Appendix. Stationarity conditions for the optimal dividing surface

1. Premises and conventions

The canonical transition-state rate coefficient is a functional of the dividing surface. Below it is reduced to a Boltzmann-weighted area, the conditions for that area to be stationary are derived, and the result is applied to the capture of a polarisable molecule by an ion. The general results hold under three premises.

(P1) The nuclei move classically on one potential-energy surface. There are N ≥ 2 mass-weighted coordinates q, each a Cartesian coordinate multiplied by the square root of its mass, with conjugate momenta p. The Hamiltonian is

H = ½ p·p + V(q),   (1)

so that dq/dt = p and dp/dt = −∇V. The potential V is smooth near every surface considered. Lengths, normals, gradients and curvatures refer to the Euclidean metric of q.

(P2) The phase-space density is exp(−βH)/(hᴺQ), where β = 1/(kT), k is Boltzmann's constant, T the temperature and h Planck's constant. Q is the partition function of the reactants, taken per unit volume for the relative motion in a bimolecular reaction. It is held fixed when the surface is varied.

(P3) The dividing surface S is a smooth, orientable hypersurface in configuration space and does not depend on the momenta. It lies between a fixed reactant region and a fixed product region without touching either, and every path from one to the other crosses it. If S is unbounded, exp(−βV) decays along it fast enough for the integrals below to converge and to be differentiated under the integral sign.

Let n be the unit normal of S. At each point there are N − 1 orthonormal principal directions eᵢ tangent to S. The signs of the principal curvatures κᵢ, and their sum K, are defined by

(eᵢ·∇)n = κᵢeᵢ,   K = Σᵢ κᵢ.   (2)

A sphere of radius ρ with outward normal thus has κᵢ = 1/ρ and K = (N − 1)/ρ. We write Vₙ = n·∇V and Vₙₙ = n·(∇∇V)n for the first and second derivatives of V along the straight normal line. Rate coefficients are denoted by Γ.

2. The rate coefficient as a weighted area

Let s(q) be the signed distance from S, increasing along n. On S we have ∇s = n, so ds/dt equals the normal momentum pₙ = n·p. The transition-state rate coefficient is defined as the one-way equilibrium flux through S,

Γ(S) = (hᴺQ)⁻¹ ∫ dᴺq dᴺp exp(−βH) δ(s) pₙ Θ(pₙ),   (3)

where Θ is the unit step function. Because H is even in pₙ, the fluxes in the two directions are equal, and n may point to either side.

At each point of S, resolve p along n and the eᵢ. This is a rotation of the momentum axes, so both the volume element and p·p keep their form. The normal component gives

∫₀^∞ pₙ exp(−βpₙ²/2) dpₙ = kT,

and each of the N − 1 tangential components gives a Gaussian integral equal to (2πkT)^(1/2). Since |∇s| = 1, the factor δ(s) turns the volume integral over q into an integral over the area element dS. Hence

Γ(S) = kT (2πkT)^((N−1)/2) A/(hᴺQ),   A = ∫ exp(−βV) dS.   (4)

Let Γ₀ be the dynamical rate coefficient: the equilibrium flux of trajectories that pass from the reactant region to the product region, each passage counted once. By Liouville's theorem and conservation of H, a tube of trajectories carries the same flux through each of its cross sections. By (P3), every passage crosses S towards the products at least once, and so contributes at least its own flux to Γ(S). All other crossings add non-negative amounts. Therefore

Γ(S) ≥ Γ₀.   (5)

The prefactor in (4) does not depend on S. The lowest of the upper bounds (5) is thus obtained by minimising the weighted area A. Averages over the surface are taken with the same weight:

⟨X⟩ = A⁻¹ ∫ X exp(−βV) dS.   (6)

3. Change of the weighted area under a deformation

A displacement tangent to S relabels its points without moving the surface to first order. We therefore displace each point along the normal,

q → q + εun,   (7)

where ε is a small parameter and u a smooth function on S. If S is unbounded, u is taken to vanish outside a bounded part of it. Both factors of the integrand of A change, and we expand each to second order in ε.

Consider the area element first. Near a chosen point, use surface coordinates whose tangent vectors at that point are the eᵢ, and let uᵢ be the derivative of u along eᵢ. Differentiating (7) and using (2) gives the tangent vectors of the displaced surface,

eᵢ′ = (1 + εuκᵢ)eᵢ + εuᵢn.

Their scalar products form the metric

gᵢⱼ = (1 + εuκᵢ)²δᵢⱼ + ε²uᵢuⱼ.

This is a diagonal matrix plus a matrix of rank one. By the matrix determinant lemma,

det g = ∏ᵢ(1 + εuκᵢ)² × [1 + ε² Σⱼ uⱼ²/(1 + εuκⱼ)²].

The ratio of the new area element to the old is (det g)^(1/2). In the expansion of ∏ᵢ(1 + εuκᵢ), the coefficient of εu is K. The coefficient of ε²u² is the sum of κᵢκⱼ over pairs i < j, which equals ½(K² − Σᵢκᵢ²). With |∇∥u|² = Σᵢuᵢ² for the squared gradient of u within the surface,

dS′/dS = 1 + εuK + ½ε²[|∇∥u|² + u²(K² − Σᵢκᵢ²)] + O(ε³).   (8)

Next, Taylor's theorem along the normal gives V + εuVₙ + ½ε²u²Vₙₙ + O(ε³) for the potential at the displaced point. The Boltzmann factor is therefore multiplied by

1 − εβuVₙ + ½ε²u²(β²Vₙ² − βVₙₙ) + O(ε³).   (9)

Multiply (8) by (9) and introduce

G = K − βVₙ.   (10)

The terms of first order combine to εuG. At second order, the cross term −ε²u²βKVₙ joins the terms in K² and β²Vₙ² to form ½ε²u²G². Integration over S gives

A(ε) = A + ε δA + ½ε² δ²A + O(ε³),

with the first and second variations

δA = A⟨Gu⟩,   (11)

δ²A = A⟨|∇∥u|² + (G² − Σᵢκᵢ² − βVₙₙ)u²⟩.   (12)

4. The pointwise condition

The surface is stationary if δA = 0 for every admissible u. By (11), G = 0 is sufficient for this. It is also necessary. Suppose that G differs from zero at some point. By continuity it keeps one sign in a neighbourhood of that point, and a non-negative bump u confined to the neighbourhood gives δA ≠ 0, because the weight exp(−βV) is positive. A surface is therefore stationary if and only if

n·∇V = kT K = kT Σᵢκᵢ at every point of S.   (13)

This is an equation between signed quantities. Reversing n reverses both sides, so the condition is independent of the choice of normal. It requires the potential to rise in the direction in which the area element grows, at the rate at which the falling Boltzmann factor cancels that growth. Where K = 0, the gradient of V must be tangent to the surface.

Condition (13) also has a dynamical meaning. Differentiating s twice along a trajectory gives

d²s/dt² = −∇s·∇V + p·(∇∇s)p.

On S the matrix ∇∇s has the eigenvalue κᵢ along eᵢ, by (2), and the eigenvalue zero along n, because |∇s| is constant. With pᵢ = eᵢ·p,

d²s/dt² = −Vₙ + Σᵢκᵢpᵢ².

Each tangential momentum in (3) is Gaussian with mean square kT. The mean of d²s/dt² over the trajectories crossing at a given point is thus −Vₙ + kT K = kT G. On a stationary surface, the normal force balances the mean centrifugal term at every point.

Whether a stationary surface is a minimum is a question for the second variation. With G = 0, (12) becomes

δ²A = A⟨|∇∥u|² − (Σᵢκᵢ² + βVₙₙ)u²⟩,   (14)

and a minimum requires this to be non-negative for all u. It is positive for every non-zero u if −Vₙₙ > kT Σᵢκᵢ² throughout S, that is, if V curves downwards sufficiently strongly along the normal.

5. Restriction to hyperplanes

Now let S range over hyperplanes. A hyperplane through q₀ with normal n consists of the points q = q₀ + q∥ with n·q∥ = 0. The family has N parameters: one for the position along the normal and N − 1 for the direction of the normal. Its members are related by rigid motions, which preserve dS, so A changes through the Boltzmann factor alone. These motions do not vanish at large distances, and we differentiate A directly, as (P3) permits.

A translation by εn changes V at each point by εVₙ to first order. Hence

d ln A/dε = −β⟨Vₙ⟩.   (15)

For a rotation, choose a unit vector t in the hyperplane and turn it towards n through an angle φ, about q₀. The vector q∥ becomes

q∥ + (t·q∥)[(cos φ − 1)t + n sin φ].

Its derivative at φ = 0 is (t·q∥)n, so that

d ln A/dφ = −β⟨Vₙ (t·q∥)⟩.   (16)

Stationarity requires (15) to vanish, and (16) to vanish for N − 1 independent choices of t. The conditions are therefore

⟨n·∇V⟩ = 0,   (17)

⟨(n·∇V) q∥⟩ = 0.   (18)

These are N equations for the N parameters. Since −Vₙ is the normal force and q∥ its lever arm, (17) states that the mean normal force vanishes, and (18) that the mean torque tending to tilt the plane vanishes. Moving the pivot q₀ by a vector d within the plane changes the left side of (18) by −d⟨Vₙ⟩. Once (17) holds, the torque condition is thus independent of the pivot.

A hyperplane has K = 0, so the pointwise condition (13) would require Vₙ = 0 everywhere on it. Equations (17) and (18) demand less: Vₙ must be orthogonal, with the weight (6), to all constant and linear functions on the plane. If Vₙ is not identically zero, (11) shows that bending the plane lowers A further.

Planes normal to a fixed reaction path form a still smaller family. Let the path be q₀(λ), with arc length λ, unit tangent n and curvature vector c = dn/dλ, which lies in the plane. Differentiating n·(q − q₀) = 0 shows that the point q∥ of the plane advances along the normal at the rate 1 − c·q∥. This motion combines a translation with a rotation, and (15) and (16) give

d ln A/dλ = −β[⟨Vₙ⟩ − c·⟨Vₙq∥⟩].   (19)

Optimising the position along the path thus sets one linear combination of force and torque to zero.

As an application of (17) and (18), take the quadratic saddle V = V₀ + ½ q·Fq. The symmetric matrix F has one negative eigenvalue, −ω², and all its other eigenvalues are positive. Consider planes through q₀ = 0. Convergence of A requires the restriction F∥ of F to the plane to be positive definite. Then q∥ is Gaussian, with zero mean and covariance matrix kT F∥⁻¹. Moreover Vₙ = (Fn)∥·q∥, where (Fn)∥ is the part of Fn lying in the plane. Condition (17) is satisfied, and

⟨Vₙq∥⟩ = kT F∥⁻¹(Fn)∥.   (20)

The torque vanishes when (Fn)∥ = 0, that is, when n is an eigenvector of F. It must be the eigenvector with the negative eigenvalue, since otherwise that direction would lie in the plane and F∥ would not be positive definite. On this plane Vₙ = 0 at every point and Vₙₙ = −ω². The plane normal to the unstable mode therefore satisfies (13), and its second variation (14) is positive.

6. The spherical surface for ion–molecule capture

The model consists of a point ion of charge e and a structureless molecule with no permanent multipole moments and an isotropic polarisability 4πε₀α, where α is the polarisability volume. At separation r the field of the ion is ℰ = e/(4πε₀r²). The energy of the induced dipole is −½(4πε₀α)ℰ², so

V(r) = −C/r⁴,   C = αe²/(8πε₀).   (21)

The reactants are at r → ∞. A trajectory counts as captured, and ends, when it reaches r = 0. The admissible dividing surfaces are the smooth closed surfaces that enclose the origin, with n pointing outwards.

After the centre-of-mass motion is removed, N = 3 and q is the separation vector multiplied by √μ, where μ is the reduced mass. Mass-weighted space is then a uniformly scaled copy of physical space. Both Vₙ and K scale as 1/√μ, so (13) holds equally with physical lengths, as does (14). The weighted area is A = μa, where a is the same integral taken over the physical surface. Inserting Q = (2πμkT/h²)^(3/2) into (4) gives

Γ = (kT/(2πμ))^(1/2) a.   (22)

For a sphere of radius R centred on the origin, a = 4πR² exp(−βV(R)), and

Γ(R) = (8πkT/μ)^(1/2) R² exp(βC/R⁴).   (23)

On this sphere Vₙ = V′(R) and K = 2/R are both uniform. The pointwise condition (13) reduces to one equation,

V′(R) = 2kT/R.   (24)

The right side is positive, so a stationary sphere requires an attractive force. With V′ = 4C/R⁵, the solution is

R‡ = (2C/kT)^(1/4),   V(R‡) = −kT/2.   (25)

Substitution into (23) gives

Γ‡ = 4 exp(½) (πC/μ)^(1/2).   (26)

The temperature has cancelled: the mean speed grows as T^(1/2), the area of the sphere falls as T^(−1/2), and the Boltzmann factor stays at exp(½).

To examine stability, note that at R‡ we have Σᵢκᵢ² = 2/R‡² and βVₙₙ = −20βC/R‡⁶ = −10/R‡². Take u = R‡Pₗ(cos θ), where Pₗ is the Legendre polynomial of degree l and θ the polar angle. On the sphere ⟨Pₗ²⟩ = 1/(2l + 1). Since Pₗ is an eigenfunction of the surface Laplacian, ⟨|∇∥u|²⟩ = l(l + 1)/(2l + 1). Equation (14) then gives

Γ(ε)/Γ‡ = 1 + ε²[l(l + 1) + 8]/[2(2l + 1)] + O(ε³).   (27)

Each such deformation raises the rate coefficient at second order.

The sphere is in fact the global minimum. Define f(r) = r² exp(βC/r⁴). Its logarithmic derivative, 2/r − 4βC/r⁵, is negative for r < R‡ and positive for r > R‡, so f(r) ≥ f(R‡). Let χ be the angle between n and the radial direction. For any admissible surface,

a = ∫ f(r) dS/r² ≥ f(R‡) ∫ cos χ dS/r² = 4πf(R‡).   (28)

The last integral is the solid angle that a closed surface subtends at an interior point, which is 4π by Gauss's theorem. Equality requires r = R‡ over the whole surface. Thus (26) is the lowest bound that a surface satisfying (P3) can give for this model.

7. Comparison with the dynamical capture rate

For the potential (21), Γ₀ can be found directly. A collision with relative energy E and impact parameter b has angular momentum L, with B = L²/(2μ) = Eb². The radial motion takes place in the effective potential B/r² − C/r⁴. This has a single maximum, at r² = 2C/B, of height B²/(4C).

Capture occurs when E exceeds that height, that is, for b⁴ < 4C/E. The cross section is therefore 2π(C/E)^(1/2). Its product with the speed (2E/μ)^(1/2) is independent of E, so the thermal average is the Langevin rate coefficient

Γ₀ = 2π(2C/μ)^(1/2),   and   Γ‡/Γ₀ = (2/π)^(1/2) exp(½).   (29)

The same ratio follows from sorting the inward crossings of the optimal sphere. Let x and z be the radial and tangential kinetic energies at R‡, in units of kT. In (3), pₙdpₙ is proportional to dx and the two-dimensional tangential momentum element is proportional to dz. The crossings thus have the normalised distribution exp(−x − z) dx dz.

By (25), E = kT(x + z − ½). Also B = z kT R‡², so the barrier height is kT z²/2. A crossing belongs to a trajectory linking infinity with the origin when E lies above the barrier, which means x > (z − 1)²/2. The radial velocity of such a trajectory never vanishes, so it crosses the sphere once. Integration over x leaves the fraction

∫₀^∞ exp[−z − (z − 1)²/2] dz = exp(−½) ∫₀^∞ exp(−z²/2) dz = (π/2)^(1/2) exp(−½),   (30)

which equals Γ₀/Γ‡ from (29). The remaining crossings belong to trajectories that are reflected by the centrifugal barrier, from outside or from inside.

8. Numerical illustration

Consider a model collision in a processing plasma, between an ion of mass 40 amu and a molecule of mass 32 amu, the rounded masses of Ar⁺ and SiH₄. Both species have Maxwell distributions at T = 400 K. The molecule is given an assumed polarisability volume α = 4 Å³, so the results are those of the model.

The reduced mass is μ = 17.8 amu and kT = 34.5 meV. Equation (21) gives C = 28.8 eV Å⁴. By (25), the optimal sphere has the radius R‡ = 6.39 Å, and the potential on it lies 17.2 meV below that of the separated reactants. The table lists the two sides of (24) and the rate coefficient (23) for five spheres, of which the third is the optimal one.

R (Å) | V′(R) (meV/Å) | 2kT/R (meV/Å) | Γ(R) (cm³/s)
5.00 | 36.9 | 13.8 | 2.06 × 10⁻⁹
6.00 | 14.8 | 11.5 | 1.49 × 10⁻⁹
6.39 | 10.8 | 10.8 | 1.46 × 10⁻⁹
7.00 | 6.85 | 9.85 | 1.50 × 10⁻⁹
9.00 | 1.95 | 7.66 | 1.99 × 10⁻⁹

Inside R‡ the attraction exceeds the curvature term, G is negative, and expanding the sphere lowers the flux. Outside R‡ the inequality is reversed, and contracting the sphere lowers the flux.

The minimum of Γ(R) has the same height Γ‡ on all three curves of the figure, which show (23) at 300, 400 and 600 K for the same μ and C. Heating only moves it to a smaller radius, as (25) requires. Every curve stays above the dynamical value Γ₀, in agreement with (5).

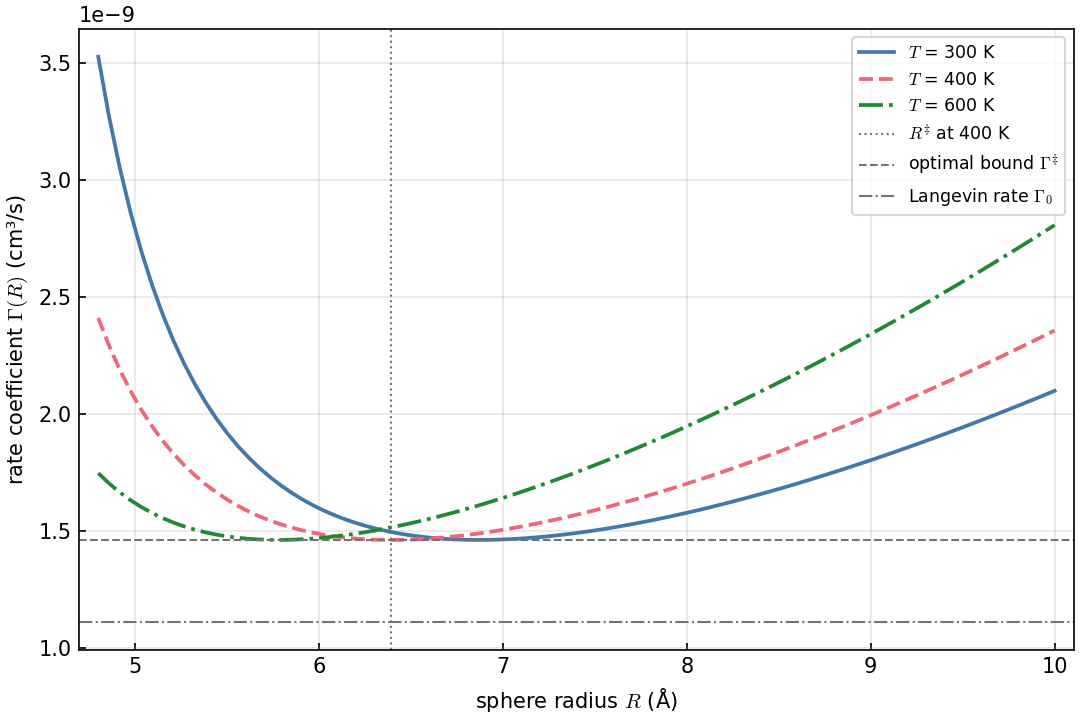

To change the shape as well, take the surface r(θ) = R‡[1 + εP₂(cos θ)] with ε = 0.05. As a surface of revolution it has the weighted area

a = 2π ∫ exp(βC/r⁴) r [r² + (dr/dθ)²]^(1/2) sin θ dθ,

with θ running from 0 to π. Numerical quadrature gives a flux 0.343 % above that of the optimal sphere, and the second-order term of (27) gives 0.350 %.

The minimum over all admissible surfaces is Γ‡ = 1.46 × 10⁻⁹ cm³/s, while the dynamical capture rate coefficient (29) is Γ₀ = 1.11 × 10⁻⁹ cm³/s. The optimal bound exceeds the dynamical value by the factor 1.315, and 76.0 % of the inward equilibrium flux through the optimal sphere is carried by capture trajectories.